# Carruthers–Nieto relations and von Mises minimum states

**Problem.** A plane rotor has angle $\varphi$ and angular momentum $L_z$.

- (a) Find the spectrum of $L_z$ and its commutators with $\sin\varphi$ and $\cos\varphi$.
- (b) Derive the uncertainty relations that follow from these commutators.
- (c) Find all states for which the relation with $\sin\varphi$ is an equality.
- (d) Calculate the moments of these states.
- (e) Show that $\langle L_z^2\rangle\ge\tfrac12\hbar^2|\langle e^{i\varphi}\rangle|^2$ for every state.
- (f) Apply the results to one site of a model niobium Josephson array, treated within product states, near the insulator transition of that treatment.

## Premises and conventions

1. States are normalised functions on $-\pi\le\varphi\le\pi$, with scalar product $\langle\chi|\psi\rangle=\int_{-\pi}^{\pi}\chi^*\psi\,d\varphi$.
2. The angular momentum is $L_z=-i\hbar\,d/d\varphi$. Its domain $D$ consists of the absolutely continuous functions with square-integrable derivative and $\psi(\pi)=\psi(-\pi)$, continued periodically. All states considered lie in $D$.
3. The operators $S$ and $C$ multiply by $\sin\varphi$ and $\cos\varphi$. They are bounded and Hermitian, and $S^2+C^2=1$.
4. The uncertainty of an observable $A$ is $\Delta A=\|(A-\langle A\rangle)\psi\|$. The coherence of a state is $R=|\langle e^{i\varphi}\rangle|$, so that $R^2=\langle C\rangle^2+\langle S\rangle^2$.
5. The modified Bessel functions of integer order are

$$I_n(x)=\frac1{2\pi}\int_{-\pi}^{\pi}e^{x\cos\varphi}\cos n\varphi\,d\varphi .\tag{1}$$

## (a) Spectrum and commutators

For $\chi$ and $\psi$ in $D$, integration by parts gives

$$\langle\chi|L_z\psi\rangle-\langle L_z\chi|\psi\rangle=-i\hbar\,\big[\chi^*\psi\big]_{-\pi}^{\pi}=0 .\tag{2}$$

Thus $L_z$ may be moved across a scalar product when both functions lie in $D$.

The solutions of $L_z\psi=\hbar n\psi$ are proportional to $e^{in\varphi}$, and periodicity makes $n$ an integer. The functions $e^{in\varphi}/\sqrt{2\pi}$ form the complete Fourier basis, so the spectrum consists of the values $\hbar n$. A state has the expansion

$$\psi=\sum_n c_n\frac{e^{in\varphi}}{\sqrt{2\pi}},\qquad \sum_n|c_n|^2=1,$$

and it lies in $D$ if and only if $\sum_n n^2|c_n|^2$ is finite.

Multiplication by $\varphi$ produces the end values $\pm\pi\psi(\pi)$. It takes $\psi$ out of $D$ unless $\psi(\pi)=0$, so (2) cannot in general be applied to $\varphi\psi$. An eigenstate of $L_z$ has $\Delta L_z=0$ and a uniform density with $\Delta\varphi=\pi/\sqrt3$. Hence the inequality $\Delta L_z\,\Delta\varphi\ge\hbar/2$ does not hold throughout $D$.

A smooth periodic function $f(\varphi)$ does map $D$ into itself. The product rule gives

$$[L_z,f]\psi=-i\hbar\,(f\psi)'+i\hbar f\psi'=-i\hbar f'\psi .$$

Choosing $f=\sin\varphi$ and $f=\cos\varphi$, we obtain

$$[L_z,S]=-i\hbar\,C,\qquad [L_z,C]=i\hbar\,S .\tag{3}$$

## (b) The uncertainty relations

Define the vectors

$$u=(L_z-\langle L_z\rangle)\psi,\qquad v=(S-\langle S\rangle)\psi ,$$

whose norms are $\Delta L_z$ and $\Delta S$. Both $\psi$ and $v$ lie in $D$, so (2) applies. The constant mean values drop out of the commutator, and (3) gives

$$\langle u|v\rangle-\langle v|u\rangle=\langle[L_z,S]\rangle=-i\hbar\langle C\rangle .$$

The left side equals $2i\,\mathrm{Im}\langle u|v\rangle$. Therefore

$$\mathrm{Im}\langle u|v\rangle=-\frac\hbar2\langle C\rangle .\tag{4}$$

The Cauchy–Schwarz inequality now yields

$$(\Delta L_z)^2(\Delta S)^2\ge|\langle u|v\rangle|^2=\big(\mathrm{Re}\langle u|v\rangle\big)^2+\frac{\hbar^2}{4}\langle C\rangle^2\ge\frac{\hbar^2}{4}\langle C\rangle^2 .\tag{5}$$

Take the square root, and repeat the argument with $C$ in place of $S$, using the second commutator in (3). The results are the **Carruthers–Nieto relations**

$$\boxed{\;\Delta L_z\,\Delta(\sin\varphi)\ge\frac\hbar2\,|\langle\cos\varphi\rangle|\;}\tag{6}$$

$$\boxed{\;\Delta L_z\,\Delta(\cos\varphi)\ge\frac\hbar2\,|\langle\sin\varphi\rangle|\;}\tag{7}$$

In an eigenstate of $L_z$ both sides of each relation vanish.

Premises 3 and 4 give $(\Delta S)^2+(\Delta C)^2=1-R^2$. Adding the squares of (6) and (7) therefore produces a relation that is independent of the origin of the angle:

$$(\Delta L_z)^2\,(1-R^2)\ge\frac{\hbar^2}{4}R^2 .\tag{8}$$

A state with $R>0$ must thus contain more than one value of the angular momentum, and $\Delta L_z$ grows without bound as $R\to1$.

## (c) The states that saturate the sine relation

Equality in (6) requires equality at both steps of (5).

**First step.** The Cauchy–Schwarz inequality is an equality if and only if $u$ and $v$ are linearly dependent. The function $\sin\varphi-\langle S\rangle$ vanishes at no more than two points per period, and $\psi$ has unit norm, so $v\ne0$. The condition is therefore $u=\lambda v$ with a complex number $\lambda$.

**Second step.** We need $\mathrm{Re}\langle u|v\rangle=(\mathrm{Re}\,\lambda)\|v\|^2=0$. Hence $\lambda$ is purely imaginary, and we write $\lambda=i\hbar k$ with $k$ real.

**The differential equation.** With $\langle L_z\rangle=\hbar\ell$ and $\langle S\rangle=s$, both real, the condition $u=i\hbar kv$ reads

$$-i\hbar\psi'-\hbar\ell\psi=i\hbar k(\sin\varphi-s)\psi ,$$

that is,

$$\psi'=\big[\,i\ell-k(\sin\varphi-s)\big]\psi .$$

This linear first-order equation has the general solution

$$\psi=N\exp\big(k\cos\varphi+ks\varphi+i\ell\varphi\big),$$

with a constant $N$.

**Periodicity.** The condition $\psi(\pi)=\psi(-\pi)$ requires $e^{2\pi(ks+i\ell)}=1$. The modulus of this equation gives $ks=0$, and its phase makes $\ell$ an integer $m$. For $k\ne0$ it follows that $s=0$. For $k=0$ the density is uniform, and again $s=0$.

**Normalisation.** By (1), $\int_{-\pi}^{\pi}e^{2k\cos\varphi}d\varphi=2\pi I_0(2k)$. Up to a constant phase, the states are

$$\boxed{\;\psi_{km}(\varphi)=\frac{\exp(k\cos\varphi+im\varphi)}{\sqrt{2\pi I_0(2k)}},\qquad k\in\mathbb R,\quad m\in\mathbb Z\;}\tag{9}$$

Their density $e^{2k\cos\varphi}/[2\pi I_0(2k)]$ is the von Mises distribution with concentration parameter $2k$.

**Converse.** The density is even in $\varphi$, so $\langle S\rangle=0$. Differentiation of (9) gives

$$(L_z-\hbar m)\psi_{km}=i\hbar k\,S\,\psi_{km}.\tag{10}$$

The scalar product of (10) with $\psi_{km}$ shows that $\langle L_z\rangle=\hbar m$. Equation (10) is then the condition $u=i\hbar kv$. Thus every state (9) saturates (6), and no other state does. In particular, (6) is strict whenever $\langle L_z\rangle/\hbar$ is not an integer.

The shift $\varphi\to\varphi-\pi/2$ leaves $L_z$ and $D$ unchanged and turns (6) into (7). The states that saturate (7) are therefore proportional to $\exp(k\sin\varphi+im\varphi)$.

## (d) Moments of the minimum states

Equation (1) gives the mean cosine directly:

$$\langle C\rangle=\frac{I_1(2k)}{I_0(2k)}\equiv r(k).\tag{11}$$

For $k\ne0$ we integrate by parts, with a boundary term that vanishes:

$$\int_{-\pi}^{\pi}\sin^2\!\varphi\;e^{2k\cos\varphi}d\varphi=-\frac1{2k}\int_{-\pi}^{\pi}\sin\varphi\,\frac{d}{d\varphi}e^{2k\cos\varphi}d\varphi=\frac1{2k}\int_{-\pi}^{\pi}\cos\varphi\;e^{2k\cos\varphi}d\varphi .$$

Dividing by $2\pi I_0(2k)$ and using $\langle S\rangle=0$, we find

$$(\Delta S)^2=\frac{r}{2k},\qquad(\Delta C)^2=1-\frac{r}{2k}-r^2 .\tag{12}$$

The first formula shows that $r$ has the sign of $k$. The norm of (10) gives $(\Delta L_z)^2=\hbar^2k^2(\Delta S)^2$, and hence

$$\boxed{\;(\Delta L_z)^2=\hbar^2\,\frac{k\,I_1(2k)}{2I_0(2k)}\;}\tag{13}$$

As a check, the product of the variances is

$$(\Delta L_z)^2(\Delta S)^2=\hbar^2\,\frac{kr}{2}\cdot\frac{r}{2k}=\frac{\hbar^2}{4}\langle C\rangle^2 ,$$

which is equality in (6). For $k\ne0$ the left side of (7) is positive and its right side is zero. These states therefore satisfy (7) and (8) as strict inequalities.

**Distribution of angular momentum.** Project (9) on $e^{in\varphi}/\sqrt{2\pi}$. The odd part of the integrand drops out, and (1) gives

$$c_n=\frac{I_{n-m}(k)}{\sqrt{I_0(2k)}},\qquad P_n=|c_n|^2=\frac{I_{n-m}(k)^2}{I_0(2k)} .\tag{14}$$

**Dependence on $k$.** Differentiating the ratio of integrals in (11) under the integral sign gives

$$\frac{dr}{dk}=2\big(\langle C^2\rangle-\langle C\rangle^2\big)=2-\frac rk-2r^2 .\tag{15}$$

This equals $2(\Delta C)^2$ and is positive, so $r$ increases with $k$.

Expanding the exponential in (1) gives $I_0(2k)=1+k^2+O(k^4)$ and $I_1(2k)=k+\tfrac12k^3+O(k^5)$. Thus

$$r=k-\tfrac12k^3+O(k^5).\tag{16}$$

As $k\to0$ the state becomes an eigenstate of $L_z$, with $(\Delta L_z)^2\simeq\hbar^2k^2/2$ and $(\Delta S)^2\to\tfrac12$. As $k\to\infty$ the density concentrates at the maximum of $\cos\varphi$, so $r\to1$ by Laplace's method. Then $(\Delta L_z)^2\simeq\hbar^2k/2$ and $(\Delta S)^2\simeq1/(2k)$, and $\Delta L_z\,\Delta S\to\hbar/2$.

How do the two uncertainties trade against each other between these limits? The figure shows $\Delta L_z/\hbar$ from (13), $\Delta S$ from (12) and their product as functions of $k$, for any $m$: as the density narrows, $\Delta S$ falls from $1/\sqrt2$ while $\Delta L_z/\hbar$ grows from zero, and the two cross at $k=1$. Their product equals the bound $r/2$ of (6) at every $k$, so it is not constant, but rises from zero and approaches $\tfrac12$ from below.

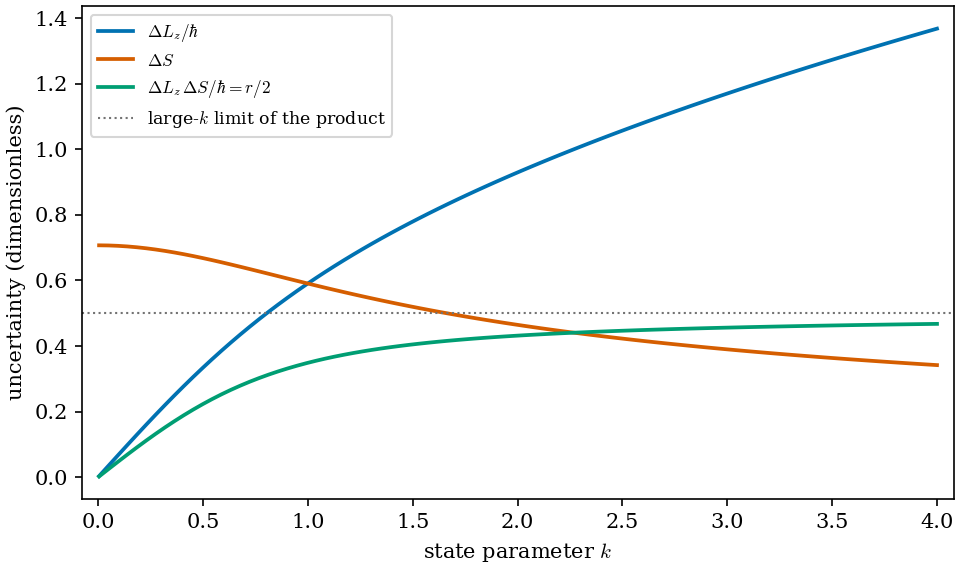

## (e) A lower bound on the mean square angular momentum

For any state and any integer $p$, the Fourier expansion gives

$$\langle e^{ip\varphi}\rangle=\sum_n c_{n+p}^*\,c_n .$$

Let $\tilde\psi$ be the state with coefficients $|c_n|$. It is normalised, lies in $D$ and has the same $\langle L_z^2\rangle$ as $\psi$.

In $\tilde\psi$ the sum for $p=1$ is real, and by the triangle inequality it is at least the coherence $R$ of $\psi$. Thus $\tilde\psi$ has $\langle S\rangle=0$ and $\langle C\rangle\ge R$. The sum for $p=2$ is non-negative, so $\tilde\psi$ also has

$$(\Delta S)^2=\tfrac12\big(1-\langle\cos2\varphi\rangle\big)\le\tfrac12 .$$

Apply (6) to $\tilde\psi$ and use $\langle L_z^2\rangle\ge(\Delta L_z)^2$. This gives $\tfrac12\langle L_z^2\rangle\ge\hbar^2R^2/4$, or

$$\langle L_z^2\rangle\ge\tfrac12\hbar^2R^2 .\tag{17}$$

By (13) and (16), the ratio of the two sides tends to 1 for $\psi_{k0}$ as $k\to0$. The factor $\tfrac12$ therefore cannot be increased.

## (f) A site in a Josephson array

**Model.** Each superconducting island $j$ is a rotor. Its phase is $\varphi_j$, and its number of excess Cooper pairs is $n_j=L_{z,j}/\hbar$. Each island has capacitance $C_0$ to ground and is joined to $z$ neighbours by junctions of Josephson energy $E_J>0$. We assume zero temperature and no offset charges, mutual capacitances or quasiparticles. The charging energy of an island is $(2en_j)^2/(2C_0)$, so

$$H=\frac U2\sum_j n_j^2-E_J\sum_{\langle ij\rangle}\cos(\varphi_i-\varphi_j),\qquad U=\frac{4e^2}{C_0},$$

where each bond is counted once.

We minimise the energy over products of single-island states. The product with all $n_j=0$ is called insulating, and a product with non-zero coherence is called phase-coherent. With $w_j=\langle e^{i\varphi_j}\rangle$ and $R_j=|w_j|$, the energy of a product is

$$E=\frac U2\sum_j\langle n_j^2\rangle-E_J\sum_{\langle ij\rangle}\mathrm{Re}\,(w_iw_j^*).\tag{18}$$

**Threshold.** We have $\mathrm{Re}\,(w_iw_j^*)\le\tfrac12(R_i^2+R_j^2)$, and each island belongs to $z$ bonds. Together with (17), this gives

$$E\ge\frac U4(1-g)\sum_jR_j^2,\qquad g=\frac{2zE_J}{U}.$$

For $g<1$ no product has an energy below that of the insulating one, $E=0$.

Now place the same state (9) on every island. Then $\langle n_j^2\rangle=m^2+kr/2$ and $w_j=r$, so $m=0$ is the best choice. There are $z/2$ bonds per island, and (18) gives the energy per island

$$\varepsilon(k)=\frac U4\big(kr-gr^2\big)=\frac U4\Big[(1-g)k^2+\big(g-\tfrac12\big)k^4+O(k^6)\Big],\tag{19}$$

where (16) was used in the expansion. For $g>1$ this is negative at small non-zero $k$, whereas every product without coherence has $E\ge0$. Within product states the insulator transition therefore lies at $g=1$.

**Best von Mises state.** The function $\varepsilon(k)$ is even, and it is positive for $k\ge g$ because $r<1$. For $g>1$ its minimum over positive $k$ thus lies in $0<k<g$. By (15), the condition $d\varepsilon/dk=0$ reads

$$r+(k-2gr)\Big(2-\frac rk-2r^2\Big)=0 .\tag{20}$$

**Numerical illustration.** Represent an array of niobium islands by this model, with the assumed parameters $z$ = 4 (a square lattice), $C_0$ = 1 fF and $E_J$ = 0.09 meV. The following values belong to the model and its trial state.

The charging parameter is $U$ = 0.641 meV. The product-state threshold lies at $E_J=U/(2z)$ = 0.0801 meV, so the best product state is phase-coherent, with $g$ = 1.123. Solving (20) numerically for the minimum gives $k$ = 0.346, and (19) gives $\varepsilon$ = −0.00111 meV per island.

| Quantity on one island | Formula | Value |
|---|---|---|
| Coherence $\langle\cos\varphi\rangle$ | $r=I_1(2k)/I_0(2k)$ | 0.327 |
| Pair-number uncertainty $\Delta n=\Delta L_z/\hbar$ | $\sqrt{kr/2}$ | 0.238 |
| Uncertainty $\Delta(\sin\varphi)$ | $\sqrt{r/(2k)}$ | 0.687 |
| Probability of $n=0$ | $I_0(k)^2/I_0(2k)$ | 0.945 |
| Probability of $n=1$, equal to that of $n=-1$ | $I_1(k)^2/I_0(2k)$ | 0.0275 |

The uncertainty product on the island is $\Delta n\,\Delta(\sin\varphi)$ = 0.164. It equals the Carruthers–Nieto bound $\tfrac12\langle\cos\varphi\rangle$ = 0.164.